# Why ion-assisted metal etching adds its resistances

**Student:** Each metal atom needs $x$ halogen atoms and an ion impact to leave. I'd take the slower of the two supplies and call that the etch rate. Why add reciprocals?

**Lecturer:** Because each surface site has to wait for both supplies, one after the other. Let's fix the premises first.

1. The surface has $\sigma$ metal sites per unit area. A site holds $k=0,1,\dots,x$ halogen atoms, with $x$ a positive whole number.
2. Halogen atoms arrive with flux $J_X$, counted per unit surface area and time. A site with $k<x$ takes up an arriving atom with probability $s$, the same for each such $k$. A site with $k=x$ takes up none.
3. Ions arrive with flux $J_i$. They remove metal from complete sites, those with $k=x$, and have no effect on the others. If all sites were complete, each ion would remove $Y$ metal atoms on average.
4. A metal atom leaves by ion impact alone and carries its $x$ halogen atoms with it. Halogen that has been taken up leaves in no other way.
5. Each removal exposes a fresh metal site with $k=0$, so $\sigma$ stays constant. The fluxes, $s$ and $Y$ are constant and positive, and the sites act independently of each other.

The metal contains $n$ atoms per unit volume, and its surface recedes at speed $R$. Then $nR$ is the number of metal atoms leaving per unit area and time.

**Student:** Turn that into rates for a single site.

**Lecturer:** The flux $J_X$ is shared among $\sigma$ sites per unit area, so an incomplete site gains halogen atoms at the rate

$$a=\frac{sJ_X}{\sigma}.$$

A fully complete surface would lose $YJ_i$ metal atoms per unit area and time. A complete site is therefore removed at the rate

$$b=\frac{YJ_i}{\sigma}.$$

Let $f_k$ be the fraction of sites that hold $k$ halogen atoms. Counting gains and losses gives

$$\frac{df_0}{dt}=b f_x-a f_0,$$

$$\frac{df_k}{dt}=a f_{k-1}-a f_k\qquad(1\le k\le x-1),$$

$$\frac{df_x}{dt}=a f_{x-1}-b f_x.$$

The first gain term, $bf_x$, is the fresh metal exposed by removal.

**Student:** You're about to set the derivatives to zero. What entitles you to do that?

**Lecturer:** These are the equations of a Markov chain in continuous time. It has finitely many states and constant rates, and each state can be reached from every other one by going round the cycle. Such a chain tends to a unique stationary distribution, whatever the starting surface. In that steady state the equations give

$$a f_0=a f_1=\dots=a f_{x-1}=b f_x.$$

All incomplete states thus have the same fraction, $f_k=(b/a)f_x$. There are $x$ of them, and all fractions add to 1:

$$x\,\frac{b}{a}\,f_x+f_x=1
\quad\Longrightarrow\quad
f_x=\frac{1}{1+xb/a}=\frac{a}{a+xb}.$$

Metal leaves from complete sites at the rate $b$ per site, so

$$nR=\sigma b f_x=\frac{\sigma}{1/b+x/a}.$$

Now insert $a$ and $b$. Since $\sigma/b=\sigma^2/(YJ_i)$ and $\sigma/a=\sigma^2/(sJ_X)$, the site density cancels:

$$\boxed{\,nR=\frac{1}{\dfrac{1}{YJ_i}+\dfrac{x}{sJ_X}}\,}$$

**Student:** I don't trust the complete fraction. Removal needs five halogen atoms when $x=5$. If a fraction $\varphi$ of all halogen places is filled, shouldn't the chance of a complete site be $\varphi^5$?

**Lecturer:** That would require the five places on a site to be filled independently. They aren't, because one removal empties all five together. Take $a=5b$ as a test. Then $f_5=1/2$, and each of the five incomplete states has the fraction $1/10$. The filled fraction of places is

$$\varphi=\frac{1}{5}\left[\frac{0+1+2+3+4}{10}+5\cdot\frac12\right]=\frac{7}{10}.$$

Your formula would give a complete fraction of 0.168, whereas the balance gives $1/2$. The law uses the fraction of complete sites, and the chain supplies it directly.

**Student:** Then let me attack from the halogen side. Does the halogen budget close?

**Lecturer:** Incomplete sites make up the fraction $1-f_x$ of the surface, so the uptake is $sJ_X(1-f_x)$. Each departing metal atom takes $x$ halogen atoms, so the loss is $x\,YJ_i f_x$. Setting them equal,

$$sJ_X(1-f_x)=x\,YJ_i f_x
\quad\Longrightarrow\quad
f_x=\frac{sJ_X}{sJ_X+xYJ_i}.$$

This is the same $f_x$ as before, written in fluxes. Multiplying it by $YJ_i$ gives the boxed law again.

**Student:** And where is the "series" in this? So far it's just algebra.

**Lecturer:** Follow one site through a cycle. With a constant rate $a$, the waiting time for the next halogen atom has the probability density $ae^{-at}$ and the mean

$$\int_0^\infty t\,a e^{-at}\,dt=\frac1a.$$

Means add, so completing the site takes $x/a$ on average. The removing impact then takes another $1/b$. The mean cycle time is

$$T=\frac{x}{a}+\frac1b,$$

and by the renewal theorem the site delivers metal atoms at the long-run rate $1/T$. Multiplying by $\sigma$ gives $nR=\sigma/T$, as before. The two waiting times add like resistors in series.

**Student:** Which one is in control, then? My rule of the slower supply must have some truth in it.

**Lecturer:** Abbreviate the two supplies, both counted in metal atoms per unit area and time:

$$A=YJ_i,\qquad B=\frac{sJ_X}{x},\qquad nR=\frac{AB}{A+B}.$$

For $B/A\to\infty$ at fixed $A$, the rate tends to $A=YJ_i$, which is the ion limit. For $A/B\to\infty$ at fixed $B$, it tends to $B=sJ_X/x$, which is the halogen limit. Your rule holds in these two limits.

Between them, ask how strongly the rate responds to each flux. From $\ln(nR)=\ln A+\ln B-\ln(A+B)$,

$$\frac{\partial\ln R}{\partial\ln J_i}=1-\frac{A}{A+B}=\frac{B}{A+B}=f_x,$$

$$\frac{\partial\ln R}{\partial\ln J_X}=1-\frac{B}{A+B}=\frac{A}{A+B}=1-f_x.$$

The complete fraction is therefore also the sensitivity to the ion flux. The two sensitivities are equal when $A=B$, that is, when

$$sJ_X=x\,YJ_i.$$

Above this value of $sJ_X$ the ion flux has the stronger control, and below it the halogen flux does. At the crossing itself $nR=A/2=B/2$, so your rule overestimates the rate there by a factor of 2.

**Student:** Show me with tantalum in a fluorine plasma.

**Lecturer:** We'll use a model tantalum film that obeys the five premises, with $x=5$ fluorine atoms per metal atom. The conditions are an ion current density of 1 $\mathrm{mA/cm^2}$, carried by singly charged positive ions, and a fluorine atom flux $J_X$ of 10¹⁷ $\mathrm{cm^{-2}\,s^{-1}}$. The remaining parameters are assumed: a yield $Y$ of 0.5, an uptake probability $s$ of 0.2, and a metal atom density $n$ of 5.5 × 10²² $\mathrm{cm^{-3}}$.

Dividing the current density by the elementary charge gives the ion flux:

- $J_i$ is 6.24 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$.
- The ion supply $YJ_i$ is 3.12 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$.
- The fluorine supply $sJ_X/x$ is 4.00 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$.

**Student:** The ion supply is the smaller one. So I'd quote that as the rate of metal loss.

**Lecturer:** Add the reciprocals instead. The metal loss $nR$ is 1.75 × 10¹⁵ $\mathrm{cm^{-2}\,s^{-1}}$, and the complete fraction $f_x$ is 0.562. Your figure would require a complete fraction of 1.

The crossing lies at a fluorine flux $xYJ_i/s$ of 7.80 × 10¹⁶ $\mathrm{cm^{-2}\,s^{-1}}$. The chosen flux is above it, so the ions have the stronger control.

Adding the reciprocals turns the sharp kink of your slower-supply rule into a gradual crossover. The plot shows the metal loss from both against $J_X$, with the ion current density held at 1 $\mathrm{mA/cm^2}$, $x=5$, $Y=0.5$ and $s=0.2$. Your rule is too high by a factor of 2 at the crossing, and the two curves draw together towards either side.

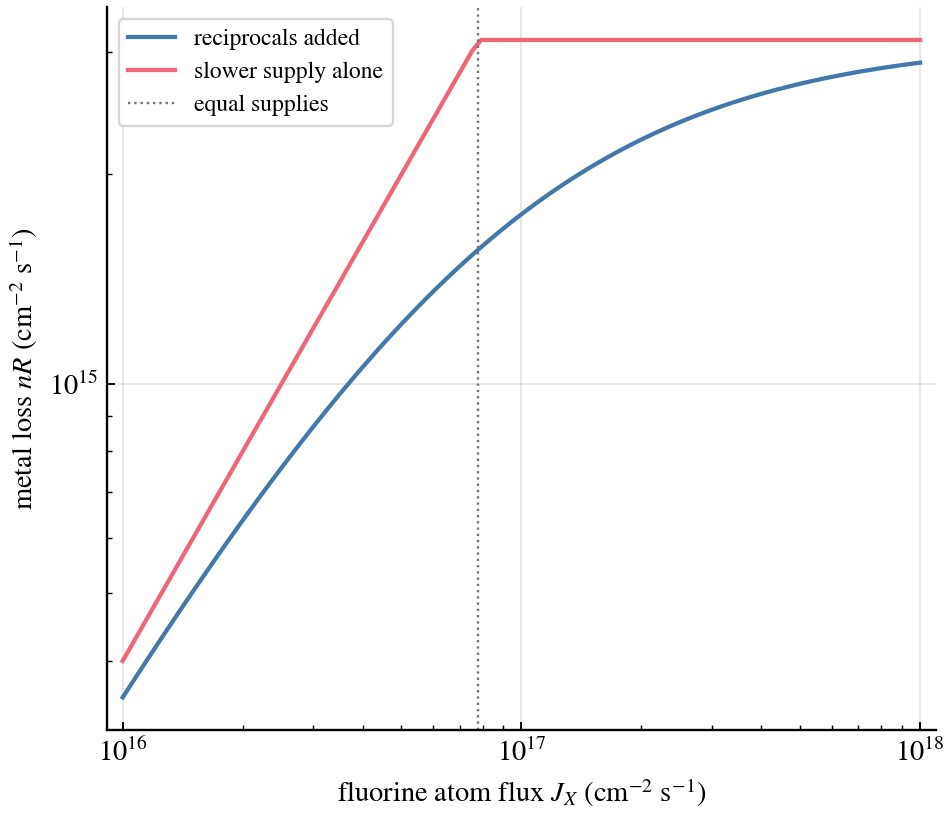

**Student:** Then doubling the fluorine flux should do nothing.

**Lecturer:** It halves the fluorine term and leaves the ion term alone, which multiplies the rate by 1.28. Doubling the ion flux instead multiplies it by 1.39. Both help, and the ions help more, as the sensitivities say.

Dividing $nR$ by $n$ gives the model film's etch rate: **$R$ = 0.319 nm/s**.